# Axial distance for orthogonal blocking of a central composite design

## Design, model and conventions

I am planning a plasma etch study with three factors: source power, chamber pressure and bias power. The response is the depth etched in a fixed time. A wet clean of the chamber falls in the middle of the study, and I run the factorial part before the clean and the axial part after it. I want the axial distance at which a step in the response across the clean leaves the fitted slopes, interactions and curvatures unchanged. I work with $k\ge 2$ factors and put $k=3$ afterwards.

Each coded factor $x_i$ is the setting minus its centre value, divided by half the factorial range. The runs are divided as follows.

- **Block 1, before the clean:** the $F$ corners $(\pm1,\dots,\pm1)$ and $n_f$ centre runs, which makes $N_1=F+n_f$ runs.
- **Block 2, after the clean:** the $2k$ axial points, each with one coordinate equal to $\pm\alpha$ and the others zero, and $n_a$ centre runs, which makes $N_2=2k+n_a$ runs.

The total is $N=N_1+N_2$, and $\alpha>0$. Until the last section I take the full factorial, $F=2^k$, and at least one centre run in each block.

I model the clean as a constant offset $\delta$ between the blocks. The response of run $u$ is

$$y_u=f(\mathbf x_u)+\delta z_u+\varepsilon_u,\qquad f(\mathbf x)=\beta_0+\sum_i\beta_ix_i+\sum_{i<j}\beta_{ij}x_ix_j+\sum_i\beta_{ii}x_i^2 .\tag{1}$$

I call the $\beta_{ii}$ the curvatures. The errors $\varepsilon_u$ have mean zero. Wherever I quote a variance, I also take them to be uncorrelated with a common variance $\sigma^2$.

For the block variable I use the centred indicator

$$z_u=\begin{cases}-N_2/N&\text{in block 1},\\ +N_1/N&\text{in block 2}.\end{cases}\tag{2}$$

Its two values differ by one, so $\delta$ is the level after the clean minus the level before it. Its sum and its sum of squares are

$$\sum_u z_u=0,\qquad h\equiv\sum_u z_u^2=\frac{N_1N_2^2+N_2N_1^2}{N^2}=\frac{N_1N_2}{N}.$$

With this convention $\beta_0$ is the average of the two blocks' levels at the centre, weighted by their numbers of runs.

Let $X$ be the model matrix of $f$, with one row per run and $P=(k+1)(k+2)/2$ columns. I say that the blocks are *orthogonal to the quadratic model* when $X^{\mathsf T}z=0$, or equivalently when $\sum_u z_u\,g(\mathbf x_u)=0$ for every polynomial $g$ of degree at most two. The result to be derived is that this holds if and only if

$$\boxed{\;\alpha^2=\frac{F\,(2k+n_a)}{2\,(F+n_f)}\;}\tag{3}$$

The first route takes inner products in the normal equations. The second forms no model matrix: it asks which $\alpha$ allows the step to be estimated with the least variance.

## Route 1: the normal equations

### What orthogonality does to the fit

In matrix form the model is $y=X\beta+\delta z+\varepsilon$. I suppose for now that $X$ has full column rank, and I prove it below. If I fit the quadratic without a block column, least squares gives

$$\tilde\beta=(X^{\mathsf T}X)^{-1}X^{\mathsf T}y,\qquad \mathrm E\,\tilde\beta=\beta+\delta\,(X^{\mathsf T}X)^{-1}X^{\mathsf T}z .\tag{4}$$

An invertible matrix sends no nonzero vector to zero. For $\delta\ne0$ the bias therefore vanishes if and only if $X^{\mathsf T}z=0$.

If I include the block column, the normal equations are

$$\begin{pmatrix}X^{\mathsf T}X&X^{\mathsf T}z\\ z^{\mathsf T}X&h\end{pmatrix}\begin{pmatrix}\hat\beta\\ \hat\delta\end{pmatrix}=\begin{pmatrix}X^{\mathsf T}y\\ z^{\mathsf T}y\end{pmatrix}.\tag{5}$$

When $X^{\mathsf T}z=0$ they separate into $\hat\beta=\tilde\beta$ and $\hat\delta=z^{\mathsf T}y/h$. The fitted coefficients are then the same with and without the block column, whatever the data.

### The inner products

Take any column $g$, with mean $\bar g_1$ over block 1 and mean $\bar g_2$ over block 2. From (2),

$$g^{\mathsf T}z=-\frac{N_2}{N}\,N_1\bar g_1+\frac{N_1}{N}\,N_2\bar g_2=h\,(\bar g_2-\bar g_1).\tag{6}$$

A column is thus orthogonal to $z$ if and only if it has the same mean in both blocks. There are four kinds of column to examine.

The constant column has mean one in both blocks.

A linear column $x_i$ is $+1$ on half of the corners and $-1$ on the other half. In block 2 it is $+\alpha$ once, $-\alpha$ once and zero on the remaining runs. Both means vanish.

An interaction column $x_ix_j$ is also $+1$ on half of the corners and $-1$ on the other half. It is zero on every run of block 2, because no axial point has two nonzero coordinates. Again both means vanish.

A square column $x_i^2$ is one on all $F$ corners and zero on the centre runs. In block 2 it is $\alpha^2$ on the two points of axis $i$ and zero elsewhere.

| Column | Mean in block 1 | Mean in block 2 |
|---|---|---|
| $1$ | $1$ | $1$ |
| $x_i$ | $0$ | $0$ |
| $x_ix_j$ | $0$ | $0$ |
| $x_i^2$ | $F/N_1$ | $2\alpha^2/N_2$ |

The first three rows agree for any $\alpha$. The last row gives the same mismatch for each of the $k$ factors,

$$\Delta=\frac{2\alpha^2}{N_2}-\frac{F}{N_1}.\tag{7}$$

So $X^{\mathsf T}z$ has the entry $h\Delta$ in each of the $k$ square positions and zero in the others. It vanishes if and only if $\Delta=0$, that is,

$$\frac{2\alpha^2}{2k+n_a}=\frac{F}{F+n_f}.$$

Solving for $\alpha^2$ gives (3).

### The rank of the model matrix

The design is unchanged when any one coordinate changes sign, so every monomial that contains an odd power sums to zero over the runs. The linear and interaction columns are therefore orthogonal to one another and to all the remaining columns. The nonzero sums that enter $X^{\mathsf T}X$ are $N$ and

$$S\equiv\sum_u x_{ui}^2=F+2\alpha^2,\qquad \sum_u x_{ui}^4=F+2\alpha^4,\qquad \sum_u x_{ui}^2x_{uj}^2=F\quad(i\ne j).$$

Each linear column has squared length $S$ and each interaction column has squared length $F$, and both are positive. What remains is the part of $X^{\mathsf T}X$ that belongs to the constant and the squares. Eliminating the constant from it leaves the $k\times k$ matrix

$$C=2\alpha^4 I+\left(F-\frac{S^2}{N}\right)J,$$

where $I$ is the identity and $J$ is the matrix of ones. On the $k-1$ directions whose components sum to zero, $C$ has the eigenvalue $2\alpha^4$. On the direction $(1,\dots,1)$ it has the eigenvalue

$$D=kF+2\alpha^4-\frac{kS^2}{N}.\tag{8}$$

To find the sign of $D$, I introduce the squared radius $r_u^2=\sum_i x_{ui}^2$. Its sum over the runs is $kS$, and the sum of its squares is $k^2F+2k\alpha^4$. Hence

$$\sum_u\left(r_u^2-\frac{kS}{N}\right)^2=k^2F+2k\alpha^4-\frac{k^2S^2}{N}=kD.\tag{9}$$

The squared radius is $k$ at a corner and zero at a centre run, so it is not constant and $D>0$. This proves that $X$ has full rank.

### The bias at any other distance

By (4), the bias per unit step solves the linear system with matrix $X^{\mathsf T}X$ and right-hand side $X^{\mathsf T}z$. Its linear and interaction entries are zero, since those columns are decoupled and their right-hand sides vanish. I try a value $b_0$ for the constant and a common value $b$ for the squares:

$$Nb_0+kSb=0,\qquad Sb_0+(kF+2\alpha^4)\,b=h\Delta .$$

The first equation gives $b_0=-kSb/N$, and the second then becomes $Db=h\Delta$. Full rank makes this solution the unique one, so

$$\mathrm E\,\tilde\beta_{ii}-\beta_{ii}=\frac{h\Delta}{D}\,\delta .\tag{10}$$

An upward step that is left out of the fit lowers every fitted curvature when $\alpha$ is below the value (3), and raises every one when $\alpha$ is above it.

The two eigenvalues of $C$ also give the diagonal of its inverse, and with it the variance of a curvature in this fit:

$$\operatorname{Var}\tilde\beta_{ii}=\sigma^2\left[\frac{1}{kD}+\frac{k-1}{2k\alpha^4}\right].\tag{11}$$

## Route 2: the least variance for the step

### The estimation problem

I start again from (1) and use nothing from Route 1. The step $\delta$ is now the quantity of interest, and the whole quadratic is a nuisance. I consider linear estimators $\sum_u w_uy_u$, whose variance is $\sigma^2\sum_u w_u^2$. Such an estimator is unbiased for every $f$ and every $\delta$ if and only if

$$\sum_u w_u\,g(\mathbf x_u)=0\ \text{ for every quadratic }g,\qquad \sum_u w_uz_u=1.\tag{12}$$

I minimise the variance first over the weights at fixed $\alpha$, and then over $\alpha$.

### Reduction to four means

Consider the permutations of the runs that are generated by changing the sign of a coordinate, by exchanging two coordinates, and by shuffling the centre runs within a block. Each of them keeps every run in its block, and each turns a quadratic into another quadratic. If a set of weights satisfies (12), the permuted weights therefore satisfy it too. The conditions are linear, so the average $\bar w$ over all these permutations also satisfies them.

The permutations sort the runs into four classes: the corners, the centre runs of block 1, the axial points and the centre runs of block 2. Within a class any run can be carried to any other, so $\bar w$ is constant on each class and equals the class mean of $w$. It follows that

$$\sum_u w_u^2=\sum_u\bar w_u^2+\sum_u(w_u-\bar w_u)^2 .$$

Averaging cannot raise the variance, and it lowers it unless the weights were already constant on each class. The best estimator is therefore a combination of the four class means,

$$\hat\delta=w_c\,\bar y_c+w_f\,\bar y_f+w_s\,\bar y_s+w_a\,\bar y_a ,$$

where the labels $c$, $f$, $s$, $a$ follow the order in which I listed the classes.

Write $\mu=\beta_0-\delta N_2/N$ for the level at the centre before the clean, $B=\sum_i\beta_{ii}$ for the total curvature, and $\rho=\alpha^2/k$. Terms of $f$ that are odd in a coordinate cancel in each class mean. At a corner the square terms add up to $B$. On axis $i$ they give $\alpha^2\beta_{ii}$, whose average over the axes is $\rho B$. The four means are uncorrelated, with these expectations and variances:

| Mean | Expectation | Variance |
|---|---|---|
| $\bar y_c$ | $\mu+B$ | $\sigma^2/F$ |
| $\bar y_f$ | $\mu$ | $\sigma^2/n_f$ |
| $\bar y_s$ | $\mu+\delta+\rho B$ | $\sigma^2/(2k)$ |
| $\bar y_a$ | $\mu+\delta$ | $\sigma^2/n_a$ |

For $\hat\delta$ to be unbiased, the coefficient of $\delta$ in its expectation must be one and those of $\mu$ and $B$ must be zero:

$$w_s+w_a=1,\qquad w_c+w_f=-1,\qquad w_c+\rho\,w_s=0 .$$

Three conditions on four weights leave one free parameter, which I take to be $t=w_s$:

$$\hat\delta(t)=(\bar y_a-\bar y_f)+t\left[(\bar y_s-\bar y_a)-\rho\,(\bar y_c-\bar y_f)\right].\tag{13}$$

The first term compares the centre runs across the clean. The bracket is the difference of two estimates of $\rho B$, one from each block, and has expectation zero. The variance in units of $\sigma^2$ is

$$V(t)=\frac{\rho^2t^2}{F}+\frac{(1-\rho t)^2}{n_f}+\frac{t^2}{2k}+\frac{(1-t)^2}{n_a}.$$

### Minimum over the weights

For positive $m$ and $n$, completing the square gives

$$\frac{v^2}{m}+\frac{(1-v)^2}{n}=\frac{1}{m+n}+\frac{m+n}{mn}\left(v-\frac{m}{m+n}\right)^2 .$$

I apply this to the first two terms of $V$ with $v=\rho t$, and to the last two with $v=t$. With the abbreviations

$$p_1=\frac{F}{N_1},\qquad p_2=\frac{2k}{N_2},\qquad c_1=\frac{Fn_f}{N_1},\qquad c_2=\frac{2k\,n_a}{N_2},$$

the variance becomes

$$V(t)=\frac1{N_1}+\frac1{N_2}+\frac{(\rho t-p_1)^2}{c_1}+\frac{(t-p_2)^2}{c_2}.\tag{14}$$

The first square vanishes at $t=p_1/\rho$ and the second at $t=p_2$. Setting the derivative of their sum to zero gives the best value,

$$t_*=\frac{\rho\,p_1c_2+p_2c_1}{Q},\qquad Q=c_1+\rho^2c_2 .$$

At this value $\rho t_*-p_1=c_1(\rho p_2-p_1)/Q$ and $t_*-p_2=-\rho c_2(\rho p_2-p_1)/Q$. Substitution in (14) gives the least variance available at a given $\alpha$:

$$V_{\min}=\frac1{N_1}+\frac1{N_2}+\frac{(\rho\,p_2-p_1)^2}{Q}.\tag{15}$$

### Minimum over the axial distance

The first two terms of (15) do not depend on $\alpha$, and the third is nonnegative. The variance reaches its floor $1/N_1+1/N_2$ if and only if $\rho p_2=p_1$, that is,

$$\frac{\alpha^2}{k}\cdot\frac{2k}{2k+n_a}=\frac{F}{F+n_f}.$$

This is the distance (3).

It remains to show that reaching the floor is the same as orthogonality. At the floor both squares in (14) vanish, so $t=p_2$ and $\rho t=p_1$. The class weights are then $w_c=-F/N_1$, $w_f=-n_f/N_1$, $w_s=2k/N_2$ and $w_a=n_a/N_2$. Dividing each by the size of its class shows that every run of block 1 has weight $-1/N_1$ and every run of block 2 has weight $1/N_2$. By (2) these weights are $z_u/h$. They satisfy (12), so $z$ is orthogonal to every quadratic.

Conversely, suppose that $z$ is orthogonal to every quadratic. The weights $z_u/h$ then satisfy (12), and their variance in units of $\sigma^2$ is $1/h=1/N_1+1/N_2$. The minimum (15) cannot exceed this value, so its last term is zero and (3) holds. This completes the second derivation.

## The two routes away from the orthogonal distance

The mismatch $\rho p_2-p_1$ of Route 2 equals the $\Delta$ of (7). By the Gauss–Markov theorem, under my premises on the errors, least squares with the block column must reproduce the variance (15) at every $\alpha$. I use this as a check of one route against the other.

Eliminating $\hat\beta$ from (5), and using the solution $b=h\Delta/D$, gives

$$\frac{\sigma^2}{\operatorname{Var}\hat\delta}=h-z^{\mathsf T}X(X^{\mathsf T}X)^{-1}X^{\mathsf T}z=h-\frac{kh^2\Delta^2}{D}.$$

To connect $D$ with $Q$, I split the sum of squares of $r_u^2/k$ about its mean, which is $D/k$ by (9). This variable is one at a corner, $\rho$ at an axial point and zero at a centre run. Its sum of squares is $c_1$ within block 1 and $\rho^2c_2$ within block 2. Its block means are $p_1$ and $\rho p_2$, so the part between the blocks is $h\Delta^2$. Hence

$$D=k\,(Q+h\Delta^2).$$

The reciprocal variance above becomes $hQ/(Q+h\Delta^2)$, and so

$$\operatorname{Var}\hat\delta=\sigma^2\left(\frac1h+\frac{\Delta^2}{Q}\right),\tag{16}$$

in agreement with (15).

The table of class means also gives the expectation of the plain difference of the block means:

$$\mathrm E\,(\bar y_2-\bar y_1)=\delta+\Delta\,B.\tag{17}$$

The same mismatch thus carries the step into the curvatures in (10) and the curvatures into the apparent step in (17). Both biases contain the factor $\Delta$, while the excess variance in (16) contains the factor $\Delta^2$.

## The etch study

I take $k=3$ and $F=8$, with $n_f$ = 4 centre runs before the clean and $n_a$ = 2 after it. The blocks then have 12 and 8 runs, and $h$ = 4.8. Equation (3) gives $\alpha^2=8/3$, or $\alpha$ = 1.633. Each square column has the mean $2/3$ in both blocks.

For a model etcher I assume the centre values and half-ranges in the next table. The axial settings are the centre value minus and plus $\alpha$ half-ranges.

| Factor | Assumed centre | Assumed half-range | Low axial | High axial |
|---|---|---|---|---|
| Source power (W) | 800 | 100 | 637 | 963 |
| Pressure (Pa) | 4 | 1 | 2.37 | 5.63 |
| Bias power (W) | 150 | 25 | 109 | 191 |

I compare this distance with three others. The face-centred design has $\alpha=1$. The spherical design has $\alpha=\sqrt3$, which puts the axial points at the radius of the corners. For the rotatable design I use the Box–Hunter condition for a second-order design with vanishing odd moments, $\sum_u x_{ui}^4=3\sum_u x_{ui}^2x_{uj}^2$. Here it reads $F+2\alpha^4=3F$, so $\alpha=F^{1/4}$.

For the model response I assume a step $\delta$ = 12 nm, a run-to-run standard deviation $\sigma$ = 3 nm and a total curvature $B$ = −15 nm. The last three columns below follow from (10), (17) and (16) and belong to this model.

| Design | $\alpha$ | $\Delta$ | Bias of each $\tilde\beta_{ii}$ (nm) | Expected $\bar y_2-\bar y_1$ (nm) | Standard error of $\hat\delta$ (nm) |
|---|---|---|---|---|---|
| Face-centred | 1 | −0.417 | −2.18 | 18.25 | 1.558 |
| Orthogonally blocked | 1.633 | 0 | 0 | 12.00 | 1.369 |
| Rotatable | 1.682 | 0.0404 | 0.194 | 11.39 | 1.371 |
| Spherical | 1.732 | 0.0833 | 0.381 | 10.75 | 1.375 |

In the face-centred design the bias of each curvature is larger in size than its standard error, which is 1.81 nm by (11). In the rotatable design it is smaller than the standard error of 0.790 nm.

Equations (10) and (11) extend this comparison to any axial distance, and the figure shows the bias of each curvature with lines at plus and minus one standard error, for $n_f$ = 4, $n_a$ = 2, $\delta$ = 12 nm and $\sigma$ = 3 nm. The bias changes from negative to positive at the orthogonal distance, $\alpha$ = 1.633. The rotatable and spherical designs lie just to its right, well within one standard error, whereas the face-centred design at $\alpha=1$ falls below the lower line.

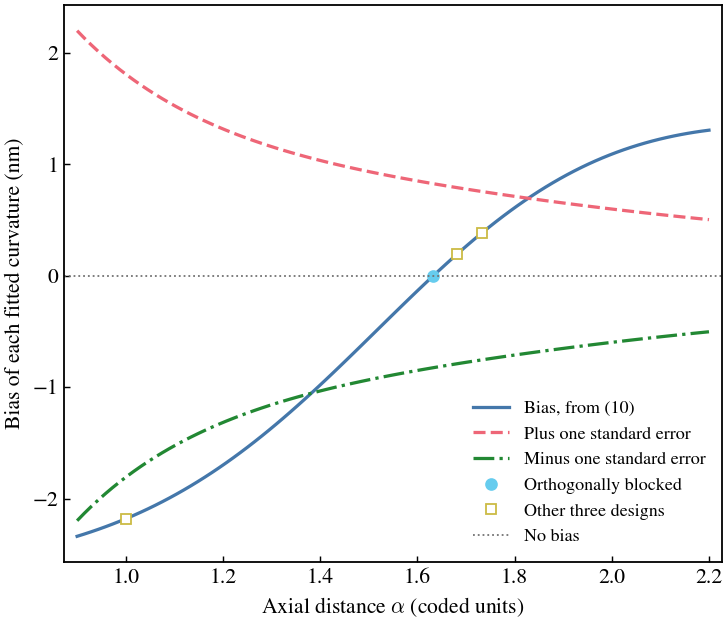

Two consequences follow from (3) for three factors with $F=8$. First, the orthogonal $\alpha^2$ is rational for any numbers of centre runs, whereas the rotatable $\alpha^2=\sqrt8$ is irrational, so no choice of centre runs gives both properties. Second, orthogonal blocking with $\alpha=1$ requires $8(6+n_a)=2(8+n_f)$, or $n_f=16+4n_a$. With one centre run after the clean, I would need 20 before it.

Even at the orthogonal distance I keep the block column in the fit, because of its effect on the error estimate. Since $X^{\mathsf T}z=0$, the whole of $\delta z$ stays in the residual of a fit without that column. The residual mean square of that fit then has the expectation

$$\sigma^2+\frac{h\,\delta^2}{N-P}.$$

With $P=10$ its square root is 8.84 nm, against $\sigma$ = 3 nm. Fitting the block column removes the second term and uses one of the $N-P$ residual degrees of freedom.

## What each route assumes

### Route 1

The condition (3) came from the table of block means, and that table needs three facts about the factorial part: its levels are $\pm1$, each factor column sums to zero, and each product of two different factor columns sums to zero. A regular two-level fraction of resolution III or higher has all three. The condition therefore holds for such a fraction too, with $F$ the number of runs in the fraction. The table uses no property of the errors, and it allows $n_f=0$ or $n_a=0$.

Reading (3) as a statement about fitted coefficients needs more, namely full rank of $X$. My proof of the rank, and with it (10) and (11), used the sums of monomials up to degree four. These have the form I used for the full factorial and for a regular fraction of resolution V or higher. The proof also needs $D>0$, which one centre run in either block secures. With no centre runs at all, (3) gives $\alpha^2=k$. Every run then has the same radius, $D=0$ by (9), and the constant cannot be separated from the total curvature, although the blocks are orthogonal.

The bias (10) needs errors of mean zero. The variance (11) needs them to be uncorrelated and of equal variance as well.

### Route 2

The reduction to four means uses the invariance of the design under every sign change and every exchange of coordinates, so as written it needs the full factorial. It needs $n_f\ge1$ and $n_a\ge1$, so that all four means exist and $c_1$ and $c_2$ are positive. It does not need the rank of $X$, because it estimates no individual coefficient of $f$.

The route is confined to linear unbiased estimators, and it uses uncorrelated errors of equal variance to identify $\sigma^2\sum_u w_u^2$ with the variance. It uses no form for the error distribution. If the clean changed the variance, the minimisation of $\sum_u w_u^2$ would still lead to (3), since that sum and the conditions (12) depend on the design alone. The minimised sum would then lose its meaning as a variance. Under its premises the route adds a result of its own: for fixed numbers of runs, (3) is the axial distance at which the step is estimated most precisely.

### Premises common to both

Both routes take the runs to be carried out as planned, because (3) contains the actual counts. Suppose I lose one centre run of block 1 and keep $\alpha$ = 1.633. The mismatch becomes $\Delta$ = −0.0606, and (10) gives a bias of −0.332 nm in each curvature for the assumed step. Since the axial runs come after the clean, I can restore orthogonality by setting them at $\alpha$ = 1.706, the value of (3) for $n_f=3$.

Both routes take the clean to shift the level and leave the shape of the surface unchanged. Suppose instead that it also adds $\gamma$ to the slope of $x_1$. The added response is $\gamma x_1$ in block 2 and zero in block 1. Its inner product is $2\alpha^2\gamma$ with the column $x_1$ and zero with every other column, including $z$. The fitted slope therefore moves by $2\alpha^2\gamma/S$. At the orthogonal distance $2\alpha^2/N_2=F/N_1=S/N$, so the shift is $\gamma N_2/N$, which is $2\gamma/5$ in my design.

Both routes also take the offset to be constant within each block. Suppose that the first run after the clean is a centre run and carries an extra offset $\eta$. Its inner product is $\eta$ with the constant column and zero with the other columns of $X$. At the orthogonal distance the shifts $b_0'$ of the constant and $b'$ of each curvature obey

$$Nb_0'+kSb'=\eta,\qquad Sb_0'+(kF+2\alpha^4)\,b'=0,$$

so that $b'=-S\eta/(ND)$. In my design each curvature moves by −0.0577 times $\eta$, and the estimated step $\bar y_2-\bar y_1$ moves by $\eta/N_2=\eta/8$.